# Margin comments: the lateral band of a hydrogen atom on graphene

## The statement and its symbols

**1. What is claimed.** A physisorbed H atom of mass $m$ moves along a rigid graphene sheet in the corrugation $V(\mathbf r)=\sum_{\mathbf G}V_G e^{i\mathbf G\cdot\mathbf r}$, summed over the six shortest reciprocal vectors, of length $G$. Put $E_G=\tfrac12\hbar^2G^2/m$, $v=V_G/E_G$ and $q=|v|$.

- Weak corrugation, $q\to0$: the band bottom is $E_0=-6V_G^2/E_G$, and the effective mass $m^*$ obeys $m/m^*=1-12v^2$, both to second order in $v$.
- Strong corrugation, $q\to\infty$ with $V_G<0$: each site has the frequency $\omega=G\sqrt{3|V_G|/m}$. The sites form a triangular lattice with a band of width $9t$, and $t$ falls as $\exp(-16\sqrt{2q/3})$ times a power of $q$.

**2. "Averaged amplitude".** The motion normal to the sheet is taken as frozen in its ground state $\chi_\perp(z)$. A Fourier component $V_G(z)$ of the atom–sheet potential then enters as $V_G=\int|\chi_\perp(z)|^2V_G(z)\,dz$. The laterally uniform part, together with the normal energy, sets the zero of energy.

**3. Why one real number suffices.** Put the origin at a hexagon centre. The sixfold rotation makes the six amplitudes equal. Since $V$ is real, $V_{-\mathbf G}=V_{\mathbf G}^*$, so the common value is real. Choose $\mathbf G_1+\mathbf G_2+\mathbf G_3=0$ with $\mathbf G_i\cdot\mathbf G_j=-G^2/2$ for $i\ne j$, and write $\theta_i=\mathbf G_i\cdot\mathbf r$. Then
$$V=2V_G(\cos\theta_1+\cos\theta_2+\cos\theta_3),\qquad G=\frac{4\pi}{\sqrt3\,a},$$
with $a$ the lattice constant. For any unit vector $\mathbf e$ in the plane, the six vectors satisfy $\sum_{\mathbf G}(\mathbf e\cdot\mathbf G)^2=3G^2$.

**4. The sign of $V_G$.** For $V_G<0$ the minima are the hexagon centres, with $V=-6|V_G|$, one per cell. For $V_G>0$ the minima lie over the carbon atoms, where each cosine is $-1/2$ and $V=-3V_G$. There are two of these per cell, and the curvature there gives $m\omega^2=\tfrac32V_GG^2$. The triangular band therefore belongs to $V_G<0$. The second-order weak results hold for either sign.

**5. A model to carry numbers.** Take $m=$ 1.008 amu, an assumed lattice constant $a=$ 2.5 Å and an assumed amplitude $V_G=$ −0.5 meV. Then $E_G=$ 17.5 meV and $v=$ −0.0286.

## Route one: plane waves, then localized states

**6. The second-order energy at wavevector $\mathbf k$.** The corrugation couples $\mathbf k$ to $\mathbf k+\mathbf G$, whose free energy is higher by
$$\Delta_{\mathbf G}=E_G(1+x_{\mathbf G}),\qquad x_{\mathbf G}=\frac{2\mathbf k\cdot\mathbf G}{G^2}.$$
For small $k$ these denominators stay away from zero, and nondegenerate perturbation theory gives
$$E(\mathbf k)=\frac12\frac{\hbar^2k^2}{m}-\frac{V_G^2}{E_G}\sum_{\mathbf G}\frac1{1+x_{\mathbf G}}.$$

**7. Reading off both weak results.** Expand $1/(1+x)=1-x+x^2-\dots$. The linear terms cancel between $\mathbf G$ and $-\mathbf G$. By comment 3, $\sum x_{\mathbf G}^2=12k^2/G^2$. Since $\tfrac12\hbar^2k^2/m=E_Gk^2/G^2$,
$$E(\mathbf k)=-\frac{6V_G^2}{E_G}+\frac12\frac{\hbar^2k^2}{m}\left(1-12v^2\right)+O(k^4).$$
The constant is $E_0$ and the bracket is $m/m^*$.

**8. The next order sees the sign.** Two shortest vectors an angle $\pi/3$ apart differ by a third one. Each $\mathbf G$ has two such neighbours, so there are twelve closed three-step paths $0\to\mathbf G\to\mathbf G'\to0$. Two negative denominators multiply to a positive one, and the third-order energy is $+V_G^3\sum1/(\Delta_{\mathbf G}\Delta_{\mathbf G'})$. The quadratic part of the summand is $x^2+x'^2+xx'$. The two neighbours of $\mathbf G$ add up to $\mathbf G$, so $\sum xx'=\sum_{\mathbf G}x_{\mathbf G}^2$. The whole sum is then five times $12k^2/G^2$. Hence
$$\frac{E_0}{E_G}=-6v^2+12v^3,\qquad \frac m{m^*}=1-12v^2(1-5v)$$
through third order. A negative $V_G$ lowers the band bottom further and makes the atom heavier than the second-order formula says.

**9. The model's weak numbers.** For the model of comment 5, second order gives $E_0=$ −0.0859 meV and $m/m^*=$ 0.9902. Through third order the values are −0.0908 meV and 0.9888.

**10. The site frequency.** From here on in this route $V_G<0$. Measure the potential from the site bottom:
$$U=V+6|V_G|=4|V_G|\sum_i\sin^2\frac{\theta_i}2 .$$
Near $\mathbf r=0$ this is $|V_G|\sum_i\theta_i^2=\tfrac32|V_G|G^2r^2$. Equating it to $\tfrac12m\omega^2r^2$ gives $\omega=G\sqrt{3|V_G|/m}$, the same in both directions. In units of $E_G$ the quantum is $\hbar\omega=E_G\sqrt{6q}$.

**11. The site energy one order further.** $V$ is even in $\mathbf r$, so no cubic term occurs. The quartic term is $-\tfrac1{12}|V_G|\sum\theta_i^4$. In the oscillator ground state each Cartesian coordinate has variance $\sigma^2=\tfrac12\hbar/(m\omega)$, so $\langle\theta_i^4\rangle=3G^4\sigma^4$. The shift is $-\tfrac34|V_G|G^4\sigma^4=-E_G/8$. Hence
$$E_{\rm site}=-6|V_G|+\hbar\omega-\tfrac18E_G .$$
Lengths scale as $q^{-1/4}$, so the remaining terms fall off as $E_Gq^{-1/2}$.

**12. Why the width is $9t$.** Let one orthonormal localized state per site carry a hopping element $-t$, $t>0$, to its six nearest neighbours. A Bloch sum has the energy
$$E(\mathbf k)=E_{\rm site}-2t\,C,\qquad C=\cos\alpha_1+\cos\alpha_2+\cos\alpha_3,$$
where $\alpha_i=\mathbf k\cdot\mathbf a_i$ and the three neighbour vectors $\mathbf a_i$ add to zero. The identity $\tfrac12|1+e^{i\alpha_1}+e^{-i\alpha_2}|^2=\tfrac32+C$ shows that $C\ge-3/2$. This bound is reached at the zone corner, where each $\alpha_i=2\pi/3$. The largest value, $C=3$, is reached at $\mathbf k=0$. The band runs from $-6t$ to $+3t$ about $E_{\rm site}$, a width of $9t$.

**13. The exponent of $t$ as a least action.** In the imaginary-time path integral, the amplitude to pass from one site to the next is a sum of positive weights $e^{-\mathcal S/\hbar}$, which makes $t$ positive. For large $q$ its exponent is the smallest $\mathcal S$. For every path,
$$\mathcal S=\int\left(\tfrac12m\dot{\mathbf r}^2+U\right)d\tau\ \ge\ \int\sqrt{2mU}\,|d\mathbf r| .$$
Take the neighbour reached by $\theta_1:0\to2\pi$, $\theta_2:0\to-2\pi$, $\theta_3=0$.

**14. Why the straight path wins.** Define
$$\Phi=c\left(2-\cos\frac{\theta_1}2-\cos\frac{\theta_2}2\right),\qquad c=\frac8G\sqrt{\frac{m|V_G|}3},$$
and $s_i=\sin(\theta_i/2)$. Then
$$|\nabla\Phi|^2=\tfrac14c^2G^2(s_1^2+s_2^2-s_1s_2)\le\tfrac38c^2G^2(s_1^2+s_2^2)=8m|V_G|(s_1^2+s_2^2)\le2mU .$$
No path between the two sites can therefore cost less than the change of $\Phi$, which is $4c$. On the straight line $s_2=-s_1$ and $s_3=0$, so both inequalities become equalities, and $\nabla\Phi$ points along the line. The bound is attained when the line is traversed with $\tfrac12m\dot{\mathbf r}^2=U$. The least action is
$$\frac{\mathcal S_0}\hbar=\frac{4c}\hbar=16\sqrt{\frac{2q}3},$$
so $t$ is exponentially small in $\sqrt{|V_G|/E_G}$.

## Route two: dividing out the ground state

**15. A band energy without a potential.** The lowest state $\psi_0$ at $\mathbf k=0$ is positive and periodic. Write any Bloch function as $\psi=\psi_0f$. Using $H\psi_0=E_0\psi_0$ and one integration by parts over the cell,
$$E(\mathbf k)-E_0=\min_f\frac12\frac{\hbar^2}{m}\frac{\int\psi_0^2|\nabla f|^2}{\int\psi_0^2|f|^2},$$
where $f$ has the Bloch phase of $\mathbf k$. The corrugation now acts through the weight $\psi_0^2$.

**16. The mass as a cell problem.** For small $k$ along a unit vector $\mathbf e$, put $f=e^{i\mathbf k\cdot\mathbf r}(1+ik\chi)$ with $\chi$ real and periodic. To order $k^2$,
$$\frac m{m^*}=\min_\chi\frac{\langle\psi_0^2|\mathbf e+\nabla\chi|^2\rangle}{\langle\psi_0^2\rangle},$$
with $\langle\cdot\rangle$ the cell average. The choice $\chi=0$ gives 1, so $m^*\ge m$ for the lowest band.

**17. Weak corrugation: the energy.** Put $\psi_0=e^u$. The Schrödinger equation becomes
$$E_0=V-\frac12\frac{\hbar^2}{m}\left(\nabla^2u+|\nabla u|^2\right).$$
To first order $\frac12\frac{\hbar^2}{m}\nabla^2u=V$, hence $u=-2v\sum_i\cos\theta_i$. In the cell average $V$ and $\nabla^2u$ drop out:
$$E_0=-\frac12\frac{\hbar^2}{m}\langle|\nabla u|^2\rangle=-\frac12\frac{\hbar^2}{m}\,6G^2v^2=-\frac{6V_G^2}{E_G}.$$

**18. Weak corrugation: the mass.** To second order the quotient for $m/m^*$ is $1+4\langle u\,\mathbf e\cdot\nabla\chi\rangle+\langle|\nabla\chi|^2\rangle$. Its minimum satisfies $\nabla^2\chi=-2\mathbf e\cdot\nabla u$, which is solved by
$$\chi=\frac{4v}{G^2}\sum_i(\mathbf e\cdot\mathbf G_i)\sin\theta_i .$$
At the minimum the cross term equals $-2\langle|\nabla\chi|^2\rangle$. Therefore
$$\frac m{m^*}=1-\langle|\nabla\chi|^2\rangle=1-12v^2 .$$

**19. Strong corrugation: the frequency.** With $V_G<0$, write the part of $\psi_0$ that belongs to one site as $\phi=NAe^{-S/\hbar}$, with $S=0$ and $A=1$ at the site. The leading order for large $q$ is $|\nabla S|^2=2mU$. Near the site $S=\tfrac12m\omega r^2$ solves it if $m^2\omega^2=3m|V_G|G^2$, which is the frequency of comment 10. The next order gives the zero-point energy $\tfrac12\hbar\nabla^2S/m=\hbar\omega$ at the site, and for the amplitude
$$\nabla S\cdot\nabla A+\left(\tfrac12\nabla^2S-m\omega\right)A=0 .$$

**20. Strong corrugation: the band.** The weight $\psi_0^2$ is concentrated at the sites, so the minimizing $f$ is constant in each well, with the value $e^{i\mathbf k\cdot\mathbf R}$ at site $\mathbf R$. It changes near the midplanes between neighbours. Let $x$ be the distance from a midplane and $y$ the coordinate along it. There two decaying tails add up:
$$\psi_0^2=4\phi_m(y)^2\cosh^2\kappa x,\qquad \kappa=\frac{\sqrt{2mU_s}}\hbar=\frac{4\sqrt{m|V_G|}}\hbar ,$$
where $\phi_m$ is one tail on the midplane and $U_s=8|V_G|$ is the value of $U$ at the saddle. For a fixed change $\delta f$, the integral $\int\psi_0^2|\partial_xf|^2dx$ is least for $\partial_xf\propto1/\cosh^2\kappa x$. Its least value is $2\kappa\phi_m^2|\delta f|^2$, because $\int dx/\cosh^2\kappa x=2/\kappa$. With $\phi$ normalized and three bonds per cell,
$$E(\mathbf k)-E_0=t\sum_{i=1}^3|1-e^{i\alpha_i}|^2=2t(3-C),\qquad t=\frac{\hbar^2\kappa}m\int\phi_m^2dy .$$
For each $i$, $|1-e^{i\alpha_i}|^2=2-2\cos\alpha_i$. To find the maximum, set the derivatives with respect to $\alpha_1$ and $\alpha_2$ to zero, with $\alpha_3=-\alpha_1-\alpha_2$. This requires $\sin\alpha_1=\sin\alpha_2=\sin\alpha_3$. The solutions have $C=3$, $C=-1$ or $C=-3/2$, and the last gives the band top $9t$.

**21. Strong corrugation: the exponent.** By mirror symmetry $\nabla S$ points along the line joining two sites, so on it $S$ grows as $\int\sqrt{2mU}$. With $X$ the distance from the site, $U=8|V_G|\sin^2(\pi X/a)$, and at the saddle
$$\frac2\hbar\,S=2\kappa\int_0^{a/2}\sin\frac{\pi X}a\,dX=\frac{2\kappa a}\pi=16\sqrt{\frac{2q}3}.$$
Across the line, the curvature $B=\partial_y^2S$ obeys $(\partial_XS)B'+B^2=m|V_G|G^2(2+\cos(2\pi X/a))$. The right side is positive and $B=m\omega$ at the site, so $B$ cannot fall to zero. The saddle is thus a local minimum of $S$ on the midplane, and the integral over $y$ is Gaussian there.

**22. The power in front.** $S$ scales as $\sqrt{|V_G|}$. The equation for $A$ is unchanged when $S$ and $\omega$ are multiplied by one factor, so $A$ does not depend on $q$. In $t$, the factors $N^2=m\omega/\pi\hbar$ and $\kappa$ each bring $q^{1/2}$, and the Gaussian width brings $q^{-1/4}$. With a pure number $b$,
$$t=b\,E_G\,q^{3/4}\exp\left(-16\sqrt{\frac{2q}3}\right)$$
to leading order for large $q$.

**23. A check that uses neither expansion.** Diagonalize the same Hamiltonian in plane waves, with $V_G<0$. The energy difference between zone corner and zone centre is 0.00481$\,E_G$ at $q=$ 0.5 and 1.82 × 10⁻⁴$\,E_G$ at $q=$ 1. Divide each by $q^{3/4}$ and take the logarithm. Its decrease per unit of $\sqrt q$ between these points is 12.9, against 13.1 from the exponent. At $q=$ 1 the zone-edge midpoint lies at 0.8895 of the width, where the triangular band has 0.8889.

Comment 23 compares two values of $q$; here the same energy difference, with $V_G<0$, is plotted over a range of $q$ beside the law $9t$ of comment 22, whose number $b$ is fixed by matching the two at $q=$ 0.5. Above the matching point the curves nearly coincide, while towards weak corrugation the law rises above the computed difference.

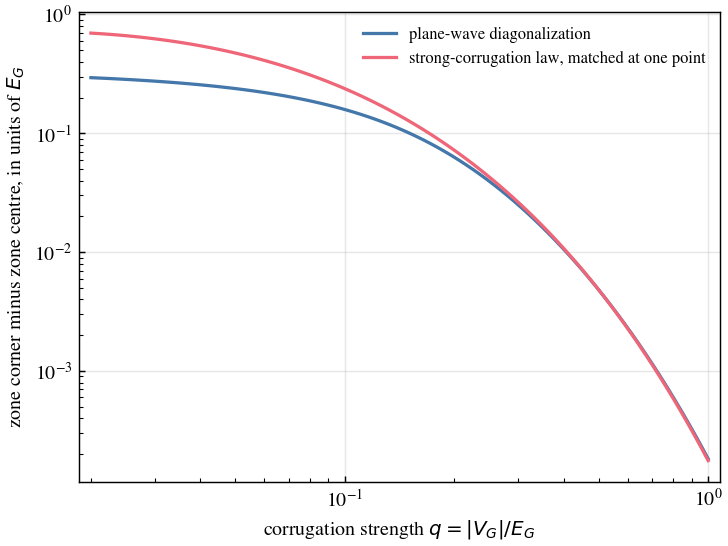

## What each route assumes

**24. Common to both.** The sheet is rigid, the normal motion is frozen, and the six shortest $\mathbf G$ carry the whole corrugation. The strong results need $V_G<0$.

**25. Route one.** The weak part assumes a convergent expansion in $v$ and a $k$ small enough that no free state $\mathbf k+\mathbf G$ comes close to $\mathbf k$. The strong part assumes an isolated lowest band, hopping to nearest neighbours, and a path integral governed by its least action.

**26. Route two.** The quotient for $E(\mathbf k)-E_0$ needs a positive periodic ground state and applies to the lowest band. The weak part assumes that $u$ and $\chi$ can be expanded in $v$. The strong part assumes a semiclassical form of $\psi_0$, an $f$ that is constant in each well, and a midplane integral dominated by the saddle. It uses neither energy denominators nor a sum over paths.